\section*{Track length and pair yield from diffusion collection}

\subsection*{Setting and premises}

An isolated circular junction of radius $a=$ 10 $\mu$m lies in the plane surface of a semiconductor. A focused helium microbeam strikes at normal incidence, at distance $\rho$ from the junction's centre. Depth $z$ is counted downward from the surface.

\begin{itemize}
\item Each ion creates $n_0$ electron--hole pairs, spread uniformly over a straight track from $z=0$ to $z=L$.
\item Minority carriers diffuse independently, without drift. Their lifetime is infinite, the substrate fills the half-space $z>0$, and every arrival is recorded.
\item The junction is a flat absorbing disc. The rest of the surface reflects.
\end{itemize}

Unknown: $L$ and $n_0$.

\subsection*{Data}

The readings below are made for this exercise and rounded to whole numbers. Each is the collected charge per ion, divided by the elementary charge and given in thousands. Each has an independent standard error $\sigma=$ 3 thousand, rounding included. Radius and strike positions are taken as free of error.

\begin{center}
\begin{tabular}{lcc}
Strike & $\rho$ ($\mu$m) & Reading (thousands)\\
\hline
0 (axis) & 0 & 675\\
1 & 30 & 268\\
2 & 60 & 141
\end{tabular}
\end{center}

\textbf{Task.} Infer $L$ and $n_0$ from readings $n_0^{\rm c}$ and $n_1^{\rm c}$ of strikes 0 and 1, with standard errors. Test the model on reading $n_2^{\rm c}$ of strike 2. The superscript c marks collected carriers.

\subsection*{Capture probability of one carrier}

Let $p(\rho,z)$ be the probability that a carrier released at $(\rho,z)$ is eventually collected. A short diffusive step leaves its mean unchanged, so
\begin{equation}
\nabla^2p=0,\qquad p=1\ \text{on the disc},\qquad \partial_zp=0\ \text{on the reflecting surface},
\end{equation}
with $p\to0$ at infinity. Continued evenly to $z<0$, $p$ is harmonic everywhere off the disc. The maximum principle then makes the continuous solution unique. It is
\begin{equation}
p(\rho,z)=\frac1\pi\int_{-a}^{a}\frac{dt}{\sqrt{\rho^2+(z+it)^2}},
\end{equation}
where the root has positive real part for $z>0$. Check:

\begin{itemize}
\item The integrand is the potential $1/r$ of a point source, shifted by an imaginary length. It is harmonic for $z>0$.
\item Disc, $\rho<a$, $z\to0^+$: the parts with $|t|>\rho$ are imaginary and odd in $t$, so they cancel. The rest is $\pi^{-1}\int_{-\rho}^{\rho}dt/\sqrt{\rho^2-t^2}=1$.
\item Reflecting surface, $\rho>a$, $z=0$: the $z$-derivative of the integrand is odd in $t$ and integrates to zero.
\end{itemize}

On the axis the integrand is $1/(z+it)$, hence
\begin{equation}
p(0,z)=\frac2\pi\arctan\frac az .
\end{equation}
For $r=\sqrt{\rho^2+z^2}\gg a$ the integrand tends to $1/r$, hence $p\to2a/(\pi r)$ in any direction.

For $\rho>0$ define real $u,v$ by
\begin{equation}
\frac{z+ia}{\rho}=\sinh(u+iv),\qquad z=\rho\sinh u\cos v,\qquad a=\rho\cosh u\sin v .
\end{equation}
The integral over $t$ is then elementary and gives
\begin{equation}
p=\frac{2v}{\pi}.
\end{equation}
Put $s=\rho\cosh u=a/\sin v$. The definitions give $\rho^2/s^2+z^2/(s^2-a^2)=1$. This is an ellipse with foci at the disc's edge, so $s$ is half the sum of the focal distances:
\begin{equation}
s=\tfrac12\left[\sqrt{(\rho-a)^2+z^2}+\sqrt{(\rho+a)^2+z^2}\right],\quad
v=\arcsin\frac as,\quad u=\operatorname{arcosh}\frac s\rho .
\end{equation}
This $s$ is continuous at the edge, and so is $p$.

\subsection*{Average over the track}

The collected fraction is $f(\rho,L)=L^{-1}\int_0^Lp(\rho,z)\,dz$. On the axis, integration by parts gives
\begin{equation}
f_0(L)=\frac2\pi\left[\arctan\frac aL+\frac a{2L}\ln\left(1+\frac{L^2}{a^2}\right)\right].
\end{equation}
For $\rho>a$ use $w=z+ia$ and
\begin{equation}
\int\operatorname{arsinh}\frac w\rho\,dw=w\operatorname{arsinh}\frac w\rho-\sqrt{\rho^2+w^2}.
\end{equation}
At the lower limit $w=ia$ the right side is real. At the upper limit its imaginary part is $Lv+au-\rho\sinh u\sin v$, and $\rho\sin v=a/\cosh u$. Therefore
\begin{equation}
f(\rho,L)=\frac2\pi\left[v+\frac aL\,(u-\tanh u)\right]_{z=L},\qquad\rho>a .
\end{equation}
Write $f_1,f_2$ for strikes 1 and 2, and $p_j(z)$ for the capture probability below strike $j$.

\subsection*{Inversion}

The model says $n_j^{\rm c}=n_0f_j(L)$. The ratio removes $n_0$:
\begin{equation}
R(L)\equiv\frac{f_0(L)}{f_1(L)}=\frac{n_0^{\rm c}}{n_1^{\rm c}} .
\end{equation}

\textbf{One root.} First, $\arctan(a/z)<a/z$ gives
\begin{equation}
-\partial_z\ln p_0>\frac z{a^2+z^2}.
\end{equation}
Second, elimination of $u$ gives $a^2/\sin^2v-z^2/\cos^2v=\rho^2$. Differentiating at fixed $\rho$ and using $v>\sin v$,
\begin{equation}
-\partial_z\ln p_1<-\frac{\partial_zv}{\sin v}=\frac z{\rho^2\cos^3v+z^2/\cos v}.
\end{equation}
Since $\sin v\le a/\rho$, the first term of the denominator is at least $\rho^2(1-a^2/\rho^2)^{3/2}$. At strike 1 this is 7.54 $a^2$, which exceeds $a^2$; also $z^2/\cos v\ge z^2$. So $p_0/p_1$ falls with depth. Its ratio of averages $R$ then exceeds the end value $p_0(L)/p_1(L)$, and
\begin{equation}
\frac{dR}{dL}=\frac{p_1(L)}{Lf_1}\left[\frac{p_0(L)}{p_1(L)}-R\right]<0 .
\end{equation}
$R$ falls from $\pi/[2\arcsin(a/\rho)]=$ 4.62 at $L\to0$ to 1 at $L\to\infty$. The measured ratio, 2.519, lies between these limits, so there is one root.

\textbf{Solution.} Numerical root finding gives
\begin{equation}
L=\text{25.5}\ \mu\text{m}.
\end{equation}
At this length $f_0=$ 0.489 and $f_1=$ 0.194. Then
\begin{equation}
n_0=\frac{n_0^{\rm c}}{f_0}=\text{1379}\ \text{thousand pairs per ion}.
\end{equation}

\subsection*{Propagation of errors}

Differentiating $Lf_j=\int_0^Lp_j\,dz$ gives the logarithmic slopes
\begin{equation}
k_j\equiv-\frac{d\ln f_j}{d\ln L}=1-\frac{p_j(L)}{f_j(L)} .
\end{equation}
Here $k_0=$ 0.514 and $k_1=$ 0.171. To first order in the errors,
\begin{equation}
\delta\ln n_j^{\rm c}=\delta\ln n_0-k_j\,\delta\ln L,\qquad j=0,1 .
\end{equation}
Solving the pair,
\begin{equation}
\delta\ln L=\frac{\delta\ln n_1^{\rm c}-\delta\ln n_0^{\rm c}}{k_0-k_1},\qquad
\delta\ln n_0=\frac{k_0\,\delta\ln n_1^{\rm c}-k_1\,\delta\ln n_0^{\rm c}}{k_0-k_1}.
\end{equation}
With $\varepsilon_j=\sigma/n_j^{\rm c}$ and independent readings,
\begin{equation}
\frac{\sigma_L}L=\frac{\sqrt{\varepsilon_0^2+\varepsilon_1^2}}{k_0-k_1},\qquad
\frac{\sigma_{n_0}}{n_0}=\frac{\sqrt{k_0^2\varepsilon_1^2+k_1^2\varepsilon_0^2}}{k_0-k_1}.
\end{equation}

\begin{itemize}
\item The relative error of the ratio enters $L$ multiplied by $1/(k_0-k_1)=$ 2.91.
\item $\sigma_L=$ 0.89 $\mu$m, or 3.5 per cent of $L$.
\item $\sigma_{n_0}=$ 23 thousand pairs, or 1.7 per cent of $n_0$.
\item Reading 1 contributes more than reading 0 to both errors.
\end{itemize}

The two results are correlated:
\begin{equation}
\operatorname{cov}(\ln L,\ln n_0)=\frac{k_0\varepsilon_1^2+k_1\varepsilon_0^2}{(k_0-k_1)^2}>0 .
\end{equation}
A reading error that lengthens the track through $n_1^{\rm c}$ also raises the yield. The pair density along the track, $n_0/L$, profits from this:
\begin{equation}
\frac{\sigma_{n_0/L}}{n_0/L}=\frac{\sqrt{(1-k_0)^2\varepsilon_1^2+(1-k_1)^2\varepsilon_0^2}}{k_0-k_1}.
\end{equation}
The density is 54.1 thousand pairs per $\mu$m, with a relative error of 1.9 per cent. Adding the errors of $L$ and $n_0$ in quadrature as if independent would give 3.9 per cent.

\subsection*{Test on the third reading}

The fitted parameters predict $n_2^{\rm p}=n_0f_2(L)=$ 142.8 thousand. Its error follows from $\delta\ln n_2^{\rm p}=\delta\ln n_0-k_2\,\delta\ln L$:
\begin{equation}
\frac{\sigma_{\rm p}}{n_2^{\rm p}}=\frac{\sqrt{(k_0-k_2)^2\varepsilon_1^2+(k_2-k_1)^2\varepsilon_0^2}}{k_0-k_1},\qquad k_2=\text{0.0549} .
\end{equation}
Reading 2 was not used in the fit, so the variance of the difference is $\sigma^2+\sigma_{\rm p}^2$. The difference, reading minus prediction, is −1.8 thousand, and its standard error is 3.7 thousand. The reading agrees with the model within one standard error.

The pair yield $n_0=n_j^{\rm c}/f_j(L)$ that each reading alone would imply is plotted against the track length $L$, for $a=$ 10 $\mu$m and strikes at $\rho=0$, 30 and 60 $\mu$m. The curves of strikes 0 and 1 cross at the fitted length, and the curve of strike 2, which was not used in the fit, passes close to the crossing. The farther the strike is from the junction, the less the implied yield depends on $L$.

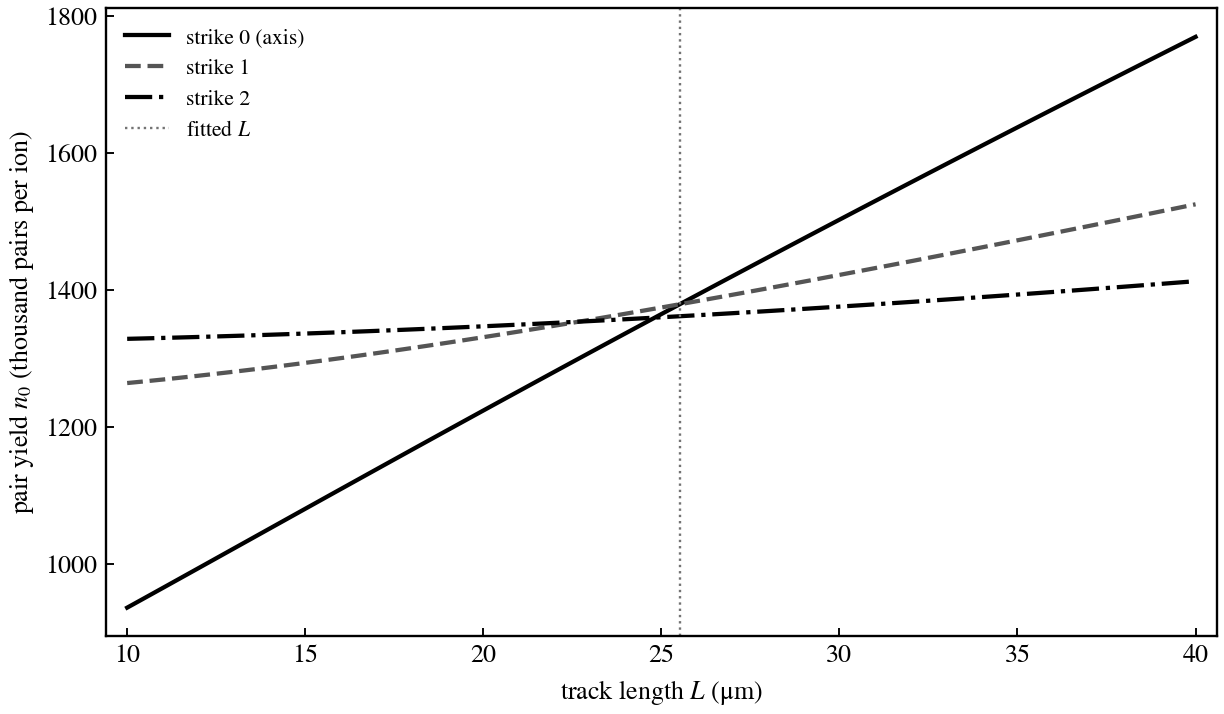

\subsection*{What each strike determines}

For $\rho\gg a$ and $\rho\gg L$, every point of the track lies at $r\to\rho$. The far-field law gives
\begin{equation}
n^{\rm c}(\rho)\to\frac{2a}{\pi\rho}\,n_0 .
\end{equation}
In this limit a distant strike measures $n_0$ independently of $L$, and the axial strike then supplies $L$. The price is the relative error $\sigma/n^{\rm c}$, which grows in proportion to $\rho$ at fixed $\sigma$.

\subsection*{Result}

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\
\hline
$L$ ($\mu$m) & 25.5 & 0.89\\
$n_0$ (thousand pairs per ion) & 1379 & 23
\end{tabular}
\end{center}